\section{Manning relations for a random alloy}

\subsection{Fluxes, conventions and the result}

Consider an isothermal cubic crystal in which atoms of $n$ species move by exchange with vacancies. The number density of species $i$ is $c_i$, the total is $c=\sum_i c_i$, and $x_i=c_i/c$. The vacancy site fraction $p$ is small enough for vacancies to move independently, and its contribution to the site count is dropped. Fluxes are counted relative to the lattice, and the linear law is
\begin{equation}
J_i=\sum_j L_{ij}X_j ,\qquad X_j=F_j-\nabla\mu_j .
\end{equation}
Here $F_j$ is an external force per atom and $\mu_j$ the chemical potential per atom. Vacancies are held at local equilibrium, so their own chemical potential is zero and does not enter $X_j$.

The tracer diffusivity $D_i^*$ is defined by the mean square displacement $6D_i^*t$ of a single atom of species $i$ in the homogeneous alloy at long time $t$. Its average over the alloy is
\begin{equation}
\bar D=\sum_k x_kD_k^* .
\end{equation}
Let $f_0$ be the tracer correlation factor of a one-component crystal on the same lattice, and set
\begin{equation}
M_0=\frac{2f_0}{1-f_0},\qquad\text{so that}\qquad \frac{2}{M_0}=\frac{1-f_0}{f_0}.
\end{equation}
The Manning relations for a random alloy are
\begin{equation}
L_{ij}=\frac{c_iD_i^*}{k_BT}\,\delta_{ij}
+\frac{2\,c_ic_jD_i^*D_j^*}{M_0k_BT\sum_k c_kD_k^*} .
\label{eq:manning}
\end{equation}
They express all $n(n+1)/2$ independent transport coefficients through $n$ tracer diffusivities and one lattice number. Two derivations follow. The first works with displacement correlations and symmetry, the second with a rate balance for the vacancies beside one atom.

\subsection{The lattice number for bcc}

Take a one-component bcc crystal with cubic cell edge $a$. The nearest neighbours of a site lie at $(\pm1,\pm1,\pm1)a/2$. The direction of a tracer jump is a threefold axis, so the mean of the next jump is parallel to the last one. If $q$ is the mean cosine between successive jumps, the mean cosine between jumps $m$ steps apart is $q^m$, and
\begin{equation}
f_0=1+2\sum_{m=1}^{\infty}q^m=\frac{1+q}{1-q}.
\end{equation}

After a jump the vacancy sits behind the tracer. Let $\sigma_s=\pm1$ be the sign of the $x$ coordinate of its starting site $s$ relative to the tracer, and $\sigma'$ the sign for the site from which it next exchanges with the tracer. A vacancy that never returns contributes zero. With $u=\langle\sigma_s\sigma'\rangle$, the threefold symmetry gives $q=-u$.

To find $u$, start the vacancy walk with weight $\sigma_s/8$ on each of the eight neighbours. This weight is odd in $x$ and remains zero on the plane $x=0$, which contains the tracer. Stopping the walk at the tracer therefore changes nothing, and the free walk may be used. At each step the vacancy on a neighbour site exchanges with the tracer with probability $1/8$. With wave vectors in units of $2/a$, the Fourier transform of the source is $i\sin k_x\cos k_y\cos k_z$ up to the sign convention of the transform, and that of one step is $\cos k_x\cos k_y\cos k_z$. Summing over all steps gives
\begin{equation}
u=\int_{-\pi}^{\pi}\!\!\int_{-\pi}^{\pi}\!\!\int_{-\pi}^{\pi}
\frac{d^3k}{(2\pi)^3}\,
\frac{\sin^2k_x\cos^2k_y\cos^2k_z}{1-\cos k_x\cos k_y\cos k_z}.
\end{equation}
For $0<|b|<1$,
\begin{equation}
\frac1{2\pi}\int_{-\pi}^{\pi}\frac{\sin^2k_x\,dk_x}{1-b\cos k_x}
=\frac{1-\sqrt{1-b^2}}{b^2}.
\end{equation}
Setting $b=\cos k_y\cos k_z$ leaves
\begin{equation}
u=1-\frac{4}{\pi^2}\int_0^{\pi/2}\!\!\int_0^{\pi/2}
\sqrt{1-\cos^2y\,\cos^2z}\;dy\,dz .
\end{equation}
Finally $f_0=(1-u)/(1+u)$ and $M_0=(1-u)/u$. The values are $u=0.1579$, $f_0=0.7272$ and $M_0=5.331$.

\subsection{First derivation: displacement correlations}

\paragraph{Form of the coefficients.}
Let $\mathbf R_i$ be the summed displacement, during time $t$, of all atoms of species $i$ in a volume $V$ at equilibrium. Linear response theory gives, for a cubic crystal,
\begin{equation}
L_{ij}=\lim_{t\to\infty}\lim_{V\to\infty}
\frac{\langle\mathbf R_i\cdot\mathbf R_j\rangle}{6Vk_BT\,t}.
\label{eq:kubo}
\end{equation}
Write $\mathbf R_i$ as a sum over individual atoms. The terms in which the same atom appears twice give $c_iD_i^*/k_BT$. The remaining terms pair different atoms. In the limit of large $V$ the number of such pairs is $V^2c_ic_j$, including the case $i=j$. Hence
\begin{equation}
L_{ij}=\frac{c_iD_i^*}{k_BT}\delta_{ij}+c_ic_jb_{ij},
\qquad
b_{ij}=\lim_{t\to\infty}\lim_{V\to\infty}
\frac{V\langle\mathbf r\cdot\mathbf r'\rangle_{ij}}{6k_BT\,t},
\label{eq:split}
\end{equation}
where $\mathbf r$ and $\mathbf r'$ are the displacements of two different atoms, one of species $i$ and one of species $j$. The definition gives $b_{ij}=b_{ji}$.

The coefficient $b_{ij}$ has a direct meaning. Label a group of $j$ atoms with density $c'$ and let a force $X$ act on this group alone. Equation~(\ref{eq:kubo}) applied to labelled groups shows that an unforced atom of species $i$ acquires the drift velocity $c'b_{ij}X$. This holds for $i=j$ too, when the observed atom does not belong to the labelled group.

\paragraph{First closure: response of unforced atoms.}
An unforced atom moves because the forced atoms have set up a flow of vacancies. Assume that this flow acts on all unforced atoms alike, in the sense that their drift velocities are proportional to their own tracer diffusivities. Then
\begin{equation}
b_{ij}=D_i^*g_j ,
\end{equation}
with $g_j$ depending on the forced species. Symmetry requires $D_i^*g_j=D_j^*g_i$. For nonzero diffusivities, $g_j/D_j^*$ is therefore the same number $\gamma$ for every species, and
\begin{equation}
b_{ij}=\gamma D_i^*D_j^* .
\label{eq:product}
\end{equation}
One number is left to determine.

\paragraph{Second closure: equal forces.}
First consider a one-component bcc crystal with exchange frequency $w$ and jump length $d$. Each vacancy makes $8wt$ uncorrelated jumps in time $t$. The summed displacement of all atoms is minus the summed displacement of the vacancies. With $cp$ vacancies per unit volume, the response to a common force is
\begin{equation}
\sum_{ij}L_{ij}=\frac{8wd^2cp}{6k_BT}.
\end{equation}
A single atom jumps at the mean rate $8wp$, so $D^*=8wpd^2f_0/6$, and
\begin{equation}
\sum_{ij}L_{ij}=\frac{cD^*}{f_0k_BT}.
\end{equation}
Assume that under equal forces the random alloy carries the same total flux as a one-component crystal whose tracer diffusivity is $\bar D$:
\begin{equation}
\sum_{ij}L_{ij}=\frac{c\bar D}{f_0k_BT}.
\label{eq:sumrule}
\end{equation}

\paragraph{Solution.}
Equations~(\ref{eq:split}) and (\ref{eq:product}) give the left side as $c\bar D/k_BT+\gamma c^2\bar D^2$. Equation~(\ref{eq:sumrule}) then yields
\begin{equation}
\gamma=\frac{1-f_0}{f_0}\,\frac1{k_BT\,c\bar D}
=\frac{2}{M_0k_BT\sum_kc_kD_k^*}.
\end{equation}
Inserting this into equations~(\ref{eq:product}) and (\ref{eq:split}) gives equation~(\ref{eq:manning}). Summation over $j$ alone gives the stronger statement
\begin{equation}
\sum_jL_{ij}=\frac{c_iD_i^*}{f_0k_BT},
\end{equation}
so under equal forces each species drifts in proportion to its tracer diffusivity.

\subsection{Second derivation: vacancy balance beside an atom}

\paragraph{Drift velocity.}
Now let forces $F_i$ act along a cube edge of a homogeneous bcc alloy. Every neighbour site has the projection $+s$ or $-s$ on this axis, with $s=a/2$. Four neighbours lie in front of an atom and four behind. An atom of species $i$ exchanges with a neighbouring vacancy at the rate $w_i(1\pm\varepsilon_i)$ for a forward or backward jump. With the saddle point midway,
\begin{equation}
\varepsilon_i=\frac{F_is}{2k_BT},
\end{equation}
to first order in the force.

Let the probability of finding a vacancy on a given front or back site be $p(1\pm\delta_i)$. To first order the drift velocity is
\begin{equation}
v_i=8spw_i(\varepsilon_i+\delta_i).
\label{eq:velocity}
\end{equation}

\paragraph{Steady state.}
A forward jump carries the vacancy from a front site to the opposite back site. A backward jump does the reverse. These exchanges change the front probability at the rate $-2pw_i(\varepsilon_i+\delta_i)$. Exchanges between the neighbour sites and the rest of the crystal relax the asymmetry at a rate $H$ towards a value $\eta$, which is set by the vacancy flow through the alloy. Steady state requires
\begin{equation}
0=-2w_i(\varepsilon_i+\delta_i)-H(\delta_i-\eta).
\label{eq:balance}
\end{equation}
Solving for $\delta_i$ gives
\begin{equation}
\varepsilon_i+\delta_i=f_i(\varepsilon_i+\eta),\qquad
f_i=\frac{H}{H+2w_i}.
\end{equation}
If one atom alone is forced, there is no macroscopic flow and $\eta=0$. Its velocity must equal $D_i^*F_i/k_BT$ by the Einstein relation, so
\begin{equation}
D_i^*=4s^2pw_if_i .
\end{equation}
With all forces present, equation~(\ref{eq:velocity}) becomes
\begin{equation}
v_i=\frac{D_i^*F_i}{k_BT}+\frac{2D_i^*}{s}\,\eta .
\label{eq:wind}
\end{equation}
The second term is the vacancy wind.

\paragraph{Effective medium.}
Replace the crystal beyond the neighbour sites by a one-component crystal with exchange frequency $w_e$. Two properties of this medium are needed.

First, a tracer in it has $f_0=H/(H+2w_e)$, hence $H=M_0w_e$. Secondly, let the same bias $\varepsilon$ act on all its atoms. Since the atoms are identical, the vacancy distribution is uniform and $\delta=0$. Equation~(\ref{eq:balance}) gives $\eta=2\varepsilon/M_0$, while the mean atomic velocity is $\bar v=8spw_e\varepsilon$. Eliminating $\varepsilon$,
\begin{equation}
\eta=\frac{\bar v}{4spM_0w_e}.
\label{eq:eta}
\end{equation}
In the alloy this relation is used with $\bar v=\sum_jx_jv_j$.

The frequency $w_e$ is fixed by requiring the medium to have the mean tracer diffusivity of the alloy:
\begin{equation}
f_0w_e=\sum_kx_kw_kf_k,
\qquad\text{or}\qquad \bar D=4s^2pf_0w_e .
\label{eq:selfcons}
\end{equation}
Division of the first form by $w_e$ gives
\begin{equation}
f_0=\sum_k\frac{x_kw_kM_0}{M_0w_e+2w_k}.
\end{equation}
For positive $w_k$ the right side falls continuously from $M_0/2=f_0/(1-f_0)$ at $w_e=0$ to zero at large $w_e$. There is thus one positive solution.

\paragraph{Solution.}
Equations~(\ref{eq:eta}) and (\ref{eq:selfcons}) turn equation~(\ref{eq:wind}) into
\begin{equation}
v_i=\frac{D_i^*F_i}{k_BT}+(1-f_0)\frac{D_i^*}{\bar D}\,\bar v .
\end{equation}
Multiplication by $x_i$ and summation give
\begin{equation}
\bar v=\frac{1}{f_0k_BT}\sum_jx_jD_j^*F_j .
\end{equation}
Therefore
\begin{equation}
J_i=c_iv_i=\frac{c_iD_i^*}{k_BT}
\left[F_i+\frac{1-f_0}{f_0}\,
\frac{\sum_jc_jD_j^*F_j}{\sum_kc_kD_k^*}\right].
\end{equation}
The coefficient of $F_j$ is $L_{ij}$ of equation~(\ref{eq:manning}).

This route also supplies the individual correlation factors. From $1-f_i=2w_if_i/H$,
\begin{equation}
f_i=1-(1-f_0)\frac{D_i^*}{\bar D}.
\label{eq:fi}
\end{equation}
Since $f_i>0$, the model obeys $D_i^*<\bar D/(1-f_0)$.

\subsection{Diffusion in composition gradients}

\paragraph{Binary alloy.}
Without external forces, let $\Phi=\partial\ln a_A/\partial\ln x_A$, where $a_A$ is the activity of $A$. Then $X_A=-k_BT\Phi\nabla x_A/x_A$, and the Gibbs--Duhem relation gives $X_B=-(x_A/x_B)X_A$. At constant $c$, the intrinsic diffusivity defined by $J_A=-D_A\nabla c_A$ is
\begin{equation}
D_A=\frac{k_BT\Phi}{c}\left(\frac{L_{AA}}{x_A}-\frac{L_{AB}}{x_B}\right).
\end{equation}
Insertion of equation~(\ref{eq:manning}) gives
\begin{equation}
D_A=\Phi D_A^*r_A,\qquad
r_A=1+\frac{2x_A(D_A^*-D_B^*)}{M_0(x_AD_A^*+x_BD_B^*)}.
\end{equation}
The factor $r_B$ follows by exchanging the labels. The faster species has a factor above one and the slower species a factor below one. If $A$ is the faster, the bound below equation~(\ref{eq:fi}) gives
\begin{equation}
x_B(D_A^*-D_B^*)=D_A^*-\bar D<\frac{f_0}{1-f_0}\bar D=\frac{M_0}{2}\bar D ,
\end{equation}
so $r_B$ remains positive in the second model.

\paragraph{Ternary alloy.}
For ideal mixing, $X_j=-k_BT\nabla x_j/x_j$. Equation~(\ref{eq:manning}) then gives
\begin{equation}
J_i=-cD_i^*\left[\nabla x_i+\frac{2x_i}{M_0\bar D}\sum_jD_j^*\nabla x_j\right].
\label{eq:ternary}
\end{equation}
A species without a gradient of its own can thus be carried by the gradients of the others.

\paragraph{A model metal film.}
Consider a model of a Ti--Ta--W contact-metal film as an ideal random alloy on a bcc lattice. Its atomic fractions are 0.4, 0.35 and 0.25, in this order. The tracer diffusivities are assumed to be 8, 2 and 1 nm$^2$/s. The table lists $k_BTL_{ij}/c$ in nm$^2$/s and the correlation factors from equation~(\ref{eq:fi}).

\begin{center}
\begin{tabular}{lcccc}
\hline
 & Ti & Ta & W & $f_i$\\
\hline
Ti & 4.13 & 0.202 & 0.0723 & 0.474\\
Ta & 0.202 & 0.744 & 0.0158 & 0.869\\
W & 0.0723 & 0.0158 & 0.256 & 0.934\\
\hline
\end{tabular}
\end{center}

Let the Ti fraction rise by 0.01 per nm along $x$, the W fraction fall at the same rate, and the Ta fraction be uniform. With an assumed cell edge of 0.32 nm, $c=2/a^3$. Equation~(\ref{eq:ternary}) gives a Ta flux of magnitude 0.270 nm$^{-2}$\,s$^{-1}$ towards negative $x$. Titanium flows in the same direction. The Ta flux comes entirely from the off-diagonal coefficients and the wind part of $L_{\mathrm{TaTa}}$ does not contribute, because $X_{\mathrm{Ta}}=0$.

For a binary Ti--W model film with equal atomic fractions and the same assumed diffusivities, the wind factors are $r_{\mathrm{Ti}}=1.29$ and $r_{\mathrm{W}}=0.708$.

Inserting equation~(\ref{eq:manning}) into the intrinsic diffusivity gives the wind factors at any composition, plotted here for Ti--W with the tracer diffusivities held at 8 and 1 nm$^2$/s. Both factors rise with the Ti fraction, $r_{\mathrm{Ti}}$ staying above one and $r_{\mathrm{W}}$ approaching one from below. Towards low Ti fractions $r_{\mathrm{W}}$ falls to zero at $x_{\mathrm{Ti}}=0.169$, where $D_{\mathrm{Ti}}^*$ reaches the bound $\bar D/(1-f_0)$ of the second model; the curves start just above this composition.

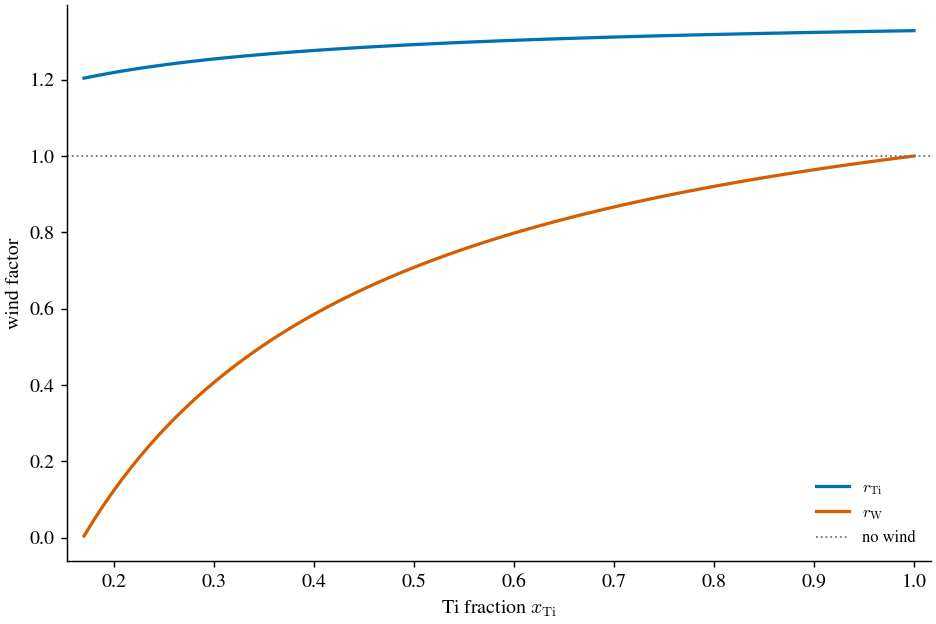

\subsection{What each route assumes}

Both routes assume linear response, a cubic crystal, independent dilute vacancies and a random arrangement of the atoms. Both take $f_0$ from the one-component crystal. The binary formula adds the Gibbs--Duhem relation, vacancies at local equilibrium and constant $c$. Keeping a general $\Phi$ there adds the premise that interactions enter the thermodynamic force while $L_{ij}$ retains its random-alloy form. The ternary formula sets the mixing to be ideal.

The first route assumes in addition:
\begin{itemize}
\item unforced atoms respond to the vacancy flow in proportion to their tracer diffusivities;
\item under equal forces the total flux is that of a one-component crystal with tracer diffusivity $\bar D$.
\end{itemize}
It needs no exchange frequencies for the individual species. The symmetry of $b_{ij}$ is an ingredient, and the separation into single-atom and pair terms does not depend on the two closures.

The second route assumes in addition:
\begin{itemize}
\item the exchange frequency $w_i$ depends on the jumping species alone, and the equilibrium vacancy probability is the same at every site;
\item one relaxation rate $H$ describes the return of the vacancy asymmetry beside every species;
\item the surroundings act as a one-component crystal with the mean tracer diffusivity of the alloy, both for $H$ and for $\eta$.
\end{itemize}
It does not impose $L_{ij}=L_{ji}$; the symmetry emerges from the solution. The two closures of the first route also emerge: equation~(\ref{eq:wind}) contains the proportional response, and equal forces in the expression for $\bar v$ reproduce equation~(\ref{eq:sumrule}). The second route therefore replaces two statements about macroscopic response by statements about vacancy exchange and an effective medium.